## Injection-limited current at a metal–film contact

**Result.** Let a metal fill $x<0$ and a film of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ fill $x>0$. Carriers of charge $q>0$ have mobility $\mu$, and a field $E>0$ pulls them away from the metal. Let $\phi$ be the injection barrier before image-force lowering, $N_0$ the density of transport sites and $T$ the temperature. With

$$r_c=\frac{q^2}{4\pi\varepsilon kT},\qquad f=\frac{qEr_c}{kT},\qquad \psi=\frac1f+\frac1{\sqrt f}-\frac{\sqrt{1+2\sqrt f}}{f},$$

the Scott–Malliaras current density is

$$J=4\psi^2N_0q\mu E\,e^{-\phi/kT}e^{\sqrt f}.\tag{1}$$

### The common model

The potential energy of a carrier combines the barrier, its image attraction and the applied field:

$$U(x)=\phi-\frac{q^2}{16\pi\varepsilon x}-qEx.\tag{2}$$

The image field $F(x)=q/(16\pi\varepsilon x^2)$ points towards the metal. It balances $E$ at the maximum $x_m=r_c/(2\sqrt f)$, where $U_{\max}=\phi-kT\sqrt f$.

The model makes three statements about the carriers.

- The metal emits a current density $K e^{-U_{\max}/kT}$, with $K$ independent of $E$.
- Emitted carriers form a population of density $n_0$. It feeds the film with the drift current $J=qn_0\mu E$.
- The same population returns to the metal by drift at the capture plane $x_c<x_m$, where $U(x_c)=U_{\max}-kT$. For $E=0$ the maximum is the limit $U\to\phi$ far from the metal.

The two routes below differ in how they count carriers, how they locate $x_c$ and how they fix $K$.

### First derivation: balance of currents

**Capture plane.** Put $x=r_cy$ in (2). Then $U=\phi-kT\,[1/(4y)+fy]$, and the capture condition becomes

$$\frac1{4y}+fy=1+\sqrt f,\qquad\text{or}\qquad fy^2-(1+\sqrt f)\,y+\frac14=0.$$

The discriminant is $(1+\sqrt f)^2-f=1+2\sqrt f$. The product of the two roots is $1/(4f)=(x_m/r_c)^2$, so the smaller root lies on the metal side of the maximum:

$$y_c=\frac{1+\sqrt f-\sqrt{1+2\sqrt f}}{2f}=\frac{\psi}{2},\qquad x_c=\frac{r_c\psi}{2}.$$

**Recombination velocity.** The net field towards the metal at $x_c$ is $F(x_c)-E$. Since $q/(16\pi\varepsilon r_c^2)=kT/(4qr_c)$, the return current is $qn_0S(E)$ with

$$S(E)=\mu\,[F(x_c)-E]=\frac{\mu kT}{qr_c}\left(\frac1{\psi^2}-f\right).\tag{3}$$

For $f\to0$, the expansion $\sqrt{1+2\sqrt f}=1+\sqrt f-f/2+\dots$ gives $\psi\to1/2$. Hence

$$S(0)=\frac{4\mu kT}{qr_c}=\frac{16\pi\varepsilon(kT)^2\mu}{q^3}.$$

**Detailed balance.** At $E=0$ the net current vanishes and the density has its Boltzmann value $n_0=N_0e^{-\phi/kT}$. Emission equals return, so $Ke^{-\phi/kT}=qN_0e^{-\phi/kT}S(0)$, which gives

$$K=qN_0S(0).$$

**Steady state in the field.** The film current is emission minus return:

$$qn_0\mu E=Ke^{-\phi/kT}e^{\sqrt f}-qn_0S(E).$$

Write $\mu E=(\mu kT/qr_c)\,f$ and add (3). The terms in $f$ cancel:

$$\mu E+S(E)=\frac{\mu kT}{qr_c}\,\frac1{\psi^2}.$$

Solving for $n_0$ and multiplying by $q\mu E$ gives

$$J=Ke^{-\phi/kT}e^{\sqrt f}\,\frac{\mu E}{\mu E+S(E)}=qN_0\frac{4\mu kT}{qr_c}\,f\psi^2\,e^{-\phi/kT}e^{\sqrt f}.$$

Because $kTf/(qr_c)=E$, this is (1).

### Second derivation: escape probability of one carrier

**Competing exits.** Follow one emitted carrier in a layer of arbitrary thickness $d$. Drift into the film removes it at the rate $w_f=\mu E/d$, and drift into the metal at the rate $w_m=\mu[F(x_c)-E]/d$. Let the two exits be independent random events with constant rates. The carrier is still in the layer after a time $t$ with probability $e^{-(w_f+w_m)t}$, so it reaches the film with probability

$$P=\int_0^\infty w_f\,e^{-(w_f+w_m)t}\,dt=\frac{w_f}{w_f+w_m}=\frac{E}{F(x_c)}.$$

The thickness $d$ has cancelled. Since $E=F(x_m)$ and $F\propto1/x^2$,

$$P=\left(\frac{x_c}{x_m}\right)^2.\tag{4}$$

**Hyperbolic form of the barrier.** Measure distance from the metal in units of $x_m$ and put $x/x_m=e^{-2\theta}$. Equation (2) becomes

$$\frac{U_{\max}-U}{kT}=\frac{\sqrt f}{2}\left(e^{2\theta}+e^{-2\theta}-2\right)=2\sqrt f\,\sinh^2\theta.$$

The capture plane therefore has $\theta_c>0$ with $\sinh^2\theta_c=1/(2\sqrt f)$. From this,

$$\cosh2\theta_c=1+\frac1{\sqrt f},\qquad \sinh2\theta_c=2\sinh\theta_c\cosh\theta_c=\frac{\sqrt{1+2\sqrt f}}{\sqrt f},$$

$$\frac{x_c}{x_m}=\cosh2\theta_c-\sinh2\theta_c=\sqrt f\,\psi.$$

Equation (4) now reads $P=f\psi^2$, and the current is the emission multiplied by this probability:

$$J=Ke^{-\phi/kT}e^{\sqrt f}f\psi^2.$$

**Ohmic limit.** To first order in $E$, the film conducts with its equilibrium density, so $J/E\to q\mu N_0e^{-\phi/kT}$ as $E\to0$. In the same limit $\psi^2\to1/4$ and $f/E=qr_c/kT$, so the expression above gives $J/E\to Ke^{-\phi/kT}qr_c/(4kT)$. Equating the two limits yields

$$K=\frac{4\mu N_0kT}{r_c}.$$

Inserting $K$ and $f=qEr_c/kT$ gives (1) again. In the opposite limit $f\to\infty$, $P\to1$: every emitted carrier reaches the film.

### Crossover to space-charge-limited current

Consider a model film of thickness $L=$ 100 nm at $T=$ 300 K under a voltage $V$. The assumed parameters are $\varepsilon_r=$ 3, $N_0=$ 10²¹ cm$^{-3}$ and $\mu=$ 10⁻⁵ cm$^2$ V$^{-1}$ s$^{-1}$. In the injection-limited regime the field is taken as uniform, $E=V/L$.

For an ohmic contact, one trap-free carrier species, constant mobility and no diffusion, Poisson's equation with $J=qn\mu\mathcal E$ gives the local field $\mathcal E(x)=\sqrt{2Jx/(\varepsilon\mu)}$. Integrating it over the film yields the Mott–Gurney law

$$J_{\rm SCL}=\frac98\,\varepsilon\mu\frac{V^2}{L^3}.$$

Define the crossover barrier $\phi^*$ by equality of (1) and $J_{\rm SCL}$ at the same voltage. The mobility cancels:

$$\phi^*=kT\left[\sqrt f+\ln\frac{32\,\psi^2N_0qL}{9\,\varepsilon E}\right].\tag{5}$$

| $V$ (V) | $f$ | $\psi$ | $x_c$ (nm) | $x_m$ (nm) | $\phi^*$ (eV) |
|---|---|---|---|---|---|
| 1 | 7.18 | 0.161 | 1.50 | 3.46 | 0.292 |
| 5 | 35.9 | 0.0944 | 0.876 | 1.55 | 0.309 |

In both rows the barrier maximum lies within the first tenth of the film. At 5 V the two laws meet at a current density of 74.7 mA cm$^{-2}$. Equation (1) falls with $\phi$ while $J_{\rm SCL}$ does not depend on it, so injection gives the smaller current for $\phi>\phi^*$. At fixed field, doubling $L$ raises $\phi^*$ by $kT\ln2=$ 17.9 meV.

The crossover barrier first falls and then rises with voltage, passing through a minimum between 1 and 5 V. Above the curve injection gives the smaller current, and below it the space-charge law does. The curve is equation (5) with $L=$ 100 nm, $T=$ 300 K, $\varepsilon_r=$ 3 and $N_0=$ 10²¹ cm$^{-3}$ held fixed.

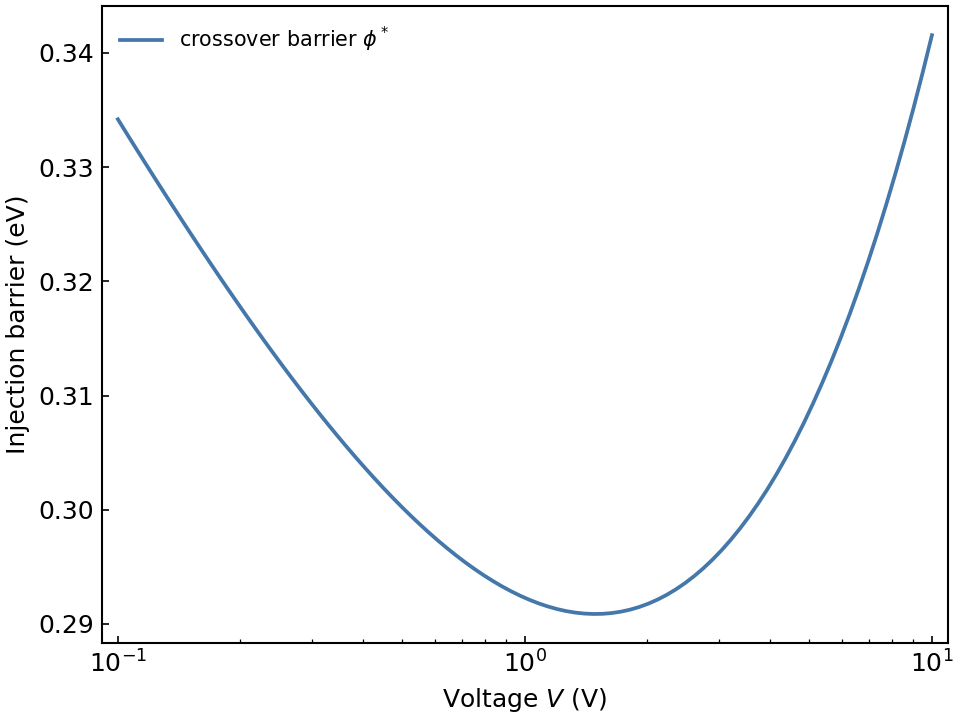

The uniform-field premise can be tested with the same equations. A uniform density $n_0$ changes the field across the film by $qn_0L/\varepsilon$. With $J=qn_0\mu E$, the change relative to $E$ is

$$\frac{qn_0L}{\varepsilon E}=\frac98\,\frac{J}{J_{\rm SCL}}=\frac98\,e^{-(\phi-\phi^*)/kT}.$$

At $\phi=\phi^*$ this is 9/8, so the field is not uniform there, and $\phi^*$ marks the intersection of two limiting laws. For a barrier 0.1 eV above $\phi^*$ the relative change is 0.0235, and the uniform field is then consistent with the injected charge.

### What each route assumes

**Both routes** assume the potential (2), a capture plane $kT$ below the maximum, return by drift at that plane, and a film current carried by drift with the same density $n_0$. They also assume an emission prefactor independent of field. Their agreement therefore checks the algebra and the prefactor, and leaves the capture criterion as a premise.

**The balance of currents** assumes a steady state and detailed balance between emission and return at zero field. It needs no statement about the history of a single carrier.

**The escape probability** assumes independent carriers with constant exit rates, and a film that conducts with its equilibrium density to first order in $E$. It does not impose the zero-field balance of emission and return. That balance follows, because the value of $K$ found from the ohmic limit equals $qN_0S(0)$.